# Dechannelling by independent defects: a wrong attempt and its repair

Phosphorus ions of energy $E_0$ = 1 MeV enter lightly damaged silicon along an axial channel. We want the fraction $\chi$ that has left the channel by the depth $L$ = 3 µm. **The first attempt below is wrong**: it keeps the cross-section at its entry value while the ion slows down. At each prompt, make your prediction before reading on.

## The model

We describe the crystal by a model with assumed parameters, so the numerical results belong to that model. Let $P(z)=1-\chi(z)$ be the fraction still channelled at depth $z$.

1. An assumed fraction $\chi_0$ = 0.05 is lost at entry, and no ion returns to the channel.
2. The defects are displaced atoms, placed independently and at random across the channel, with density $n_D(z)$. For the numbers we assume a uniform $n_D$ = 5 × 10²⁰ cm⁻³.
3. A channelled ion loses energy continuously, at a rate proportional to its speed: $dE/dz=-S_0\sqrt{E/E_0}$, with an assumed $S_0$ = 0.5 keV/nm.
4. A defect repels the ion with the potential $V=C/r^2$, with an assumed $C$ = 2 eV nm². Deflections are small and nonrelativistic, and are calculated from the impulse along a straight path past a defect at rest.
5. The ion approaches each defect parallel to the axis. It is removed if a single deflection $\theta$ gives it a transverse energy $E\theta^2$ above an assumed barrier $U$ = 400 eV. Smaller deflections are ignored.

An ion of mass $M$ and speed $v$ passing at impact parameter $b$ is deflected by its transverse impulse divided by $Mv$. With $\ell$ measured along the path,

$$\theta=\frac{1}{Mv^2}\int_{-\infty}^{\infty}\frac{2Cb\,d\ell}{(b^2+\ell^2)^2}=\frac{\pi C}{2Eb^2}.$$

Removal requires $\theta$ to exceed the critical angle $\psi_c=\sqrt{U/E}$. This happens for $b<b_c$, where $b_c^2=\pi C/(2E\psi_c)$, so the cross-section is

$$\sigma(E)=\pi b_c^2=\frac{\pi^2C}{2\sqrt{EU}}.\tag{1}$$

At entry it is $\sigma_0=\sigma(E_0)$ = 4.93 × 10⁻¹⁸ cm².

## The wrong attempt

A slice of thickness $dz$ holds $n_D\,dz$ defects per unit area, each covering an area $\sigma$. Because the defects are independent, a surviving ion is removed there with probability $n_D\sigma\,dz$, whatever it has passed before. The attempt runs:

$$\frac{dP}{dz}=-n_D\,\sigma P,\qquad P(0)=1-\chi_0,\tag{W1}$$

$$\ln\frac{P(z)}{1-\chi_0}=-\int_0^z n_D\,\sigma\,dx,\tag{W2}$$

$$\int_0^z n_D\,\sigma\,dx=\sigma_0\int_0^z n_D\,dx\equiv\tau_{\rm w},\tag{W3}$$

$$\chi_{\rm w}(z)=1-(1-\chi_0)\,e^{-\tau_{\rm w}}.\tag{W4}$$

For uniform damage, $\tau_{\rm w}=\sigma_0n_DL$ = 0.740. The **wrong answer** is $\chi_{\rm w}(L)$ = 0.547.

## The symptom

> **Predict.** Draw an imaginary plane at $L/2$, and treat the channelled ions crossing it as a beam entering a second crystal, with no new entry loss. Should the answer change? Will it, with the recipe above?

It should not, since an imaginary plane removes no ions. To apply the recipe to the second half we need the energy at the plane. Premise 3 makes $\sqrt E$ fall linearly with depth:

$$E(z)=E_0\left(1-\frac zR\right)^2,\qquad R=\frac{2E_0}{S_0}.\tag{2}$$

Here $R$ = 4 µm, and the ions cross the plane with 391 keV. By (1), their entry cross-section for the second half is 7.90 × 10⁻¹⁸ cm². Multiplying the survival probabilities of the two halves gives $\chi$ = 0.637, in place of 0.547.

With $N$ equal slices, each treated by the same recipe, the exponent becomes

$$\tau_N=n_D\frac LN\sum_{j=0}^{N-1}\sigma\big(E(jL/N)\big).\tag{3}$$

| Slices $N$ | Exponent $\tau_N$ | Dechannelled fraction at $L$ |
|---|---|---|
| 1 | 0.740 | 0.547 |
| 2 | 0.962 | 0.637 |
| 4 | 1.13 | 0.694 |
| 16 | 1.30 | 0.741 |
| 128 | 1.36 | 0.756 |

The answer depends on how many imaginary planes we draw, so the recipe contradicts itself.

## The faulty line

> **Predict.** Which of (W1) to (W4) is the first false statement?

It is (W3). Line (W1) holds at each depth if $\sigma$ is the cross-section at that depth, and (W2) is its integral. Line (W3) takes $\sigma$ outside the integral, although (1) and (2) give

$$\sigma\big(E(x)\big)=\frac{\sigma_0}{1-x/R}.\tag{4}$$

At $L$ the energy is 62.5 keV and the cross-section is 4 times its entry value.

> **Predict.** The critical angle widens as the ion slows. Why does removal nevertheless become more likely?

The critical angle grows as $E^{-1/2}$, but the deflection at fixed $b$ grows faster, as $E^{-1}$. More distant defects can therefore remove the ion.

## The mended derivation

Keeping the cross-section inside the integral in (W2) gives

$$\boxed{\chi(z)=1-(1-\chi_0)\,e^{-\tau(z)},\qquad \tau(z)=\int_0^z\sigma\big(E(x)\big)\,n_D(x)\,dx.}\tag{5}$$

If $\sigma$ is constant over the damaged part of the path, this reduces to $\tau=\sigma\int_0^z n_D\,dx$. For uniform damage, (3) is a Riemann sum for $\tau(L)$ and tends to it as $N\to\infty$.

> **Predict.** With uniform $n_D$, does the channelled fraction still fall exponentially with depth?

Inserting (4) and defining $k=\sigma_0n_DR$ gives

$$\tau(z)=\sigma_0n_D\int_0^z\frac{dx}{1-x/R}=-k\ln\left(1-\frac zR\right),$$

$$\chi(z)=1-(1-\chi_0)\left(1-\frac zR\right)^k.\tag{6}$$

Survival is exponential in $\tau$, but is a power law in the remaining distance $R-z$. With $k$ = 0.987, we find $\tau(L)$ = 1.37 and the **mended answer** $\chi(L)$ = 0.758.

Equation (6) rests on premises 1 to 5 and uniform damage. The small-angle premise requires $E\gg U$, which excludes the end point $z=R$. On our path $\psi_c$ rises from 0.0200 rad to 0.0800 rad.

> **Predict.** Does (6) pass the test of the imaginary plane?

Restart at a depth $a$. The length $R$ becomes $R-a$ and the entry cross-section becomes $\sigma_0R/(R-a)$, so $k$ is unchanged. The survival probabilities multiply to

$$\left(1-\frac aR\right)^k\left(1-\frac{z-a}{R-a}\right)^k=\left(1-\frac zR\right)^k.$$

The position of the plane has dropped out, and the test is passed.

## The size of the error

With $\xi=z/R$, the wrong exponent is $\tau_{\rm w}=k\xi$, so

$$\frac{\tau}{\tau_{\rm w}}=\frac{-\ln(1-\xi)}{\xi}=1+\frac\xi2+\frac{\xi^2}{3}+\cdots.\tag{7}$$

Every term is positive, so the attempt underestimates dechannelling throughout $0<z<R$. The ratio is independent of $n_D$: lighter damage does not reduce the relative error in the exponent.

| Depth (µm) | Wrong $\chi_{\rm w}$ | Mended $\chi$ | $\tau/\tau_{\rm w}$ |
|---|---|---|---|
| 1 | 0.258 | 0.285 | 1.15 |
| 2 | 0.420 | 0.521 | 1.39 |
| 3 | 0.547 | 0.758 | 1.85 |

At $L$ the attempt leaves a fraction 0.453 of the beam in the channel, against the mended 0.242. It overstates the channelled dose reaching that depth by a factor of 1.87.

The depth by which half of the initially channelled ions are lost follows from setting the exponent to $\ln2$. The attempt gives $R\ln2/k$ = 2.81 µm, whereas (6) gives $R(1-2^{-1/k})$ = 2.02 µm.

The wrong fraction (W4) and the mended fraction (6) are compared as functions of depth in the figure, both with $\chi_0$ = 0.05, $k$ = 0.987 and $R$ = 4 µm. They start with the same value and slope, but the wrong curve flattens, while the mended one stays almost straight because $k$ is close to 1. The mended curve therefore reaches the horizontal line, where half of the initially channelled ions are lost, at a depth smaller by 0.79 µm.

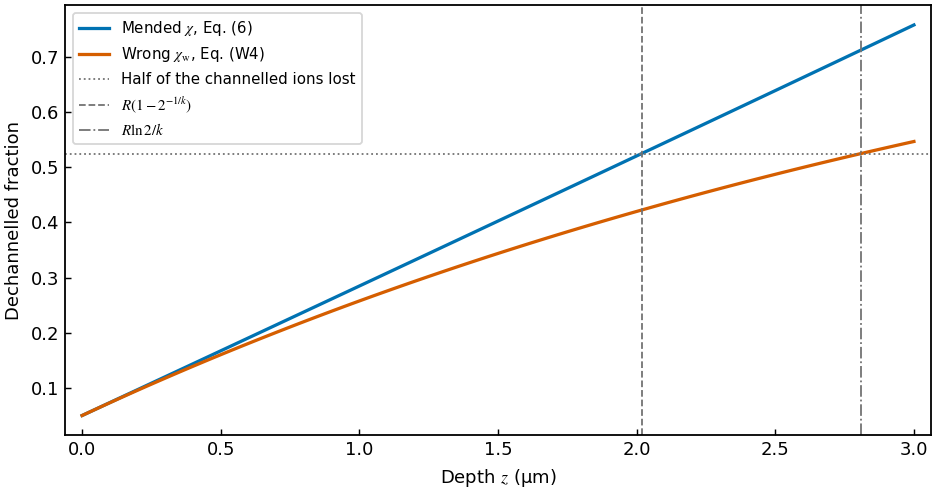

> **Predict.** You are given the model's correct $\chi(L)$ and solve (W4) for the defect density. Is the result too high or too low?

It is too high, because the growth of the cross-section is credited to extra defects. The inferred density is $n_D\,\tau/\tau_{\rm w}$ = 9.24 × 10²⁰ cm⁻³, which is 1.85 times the density put into the model.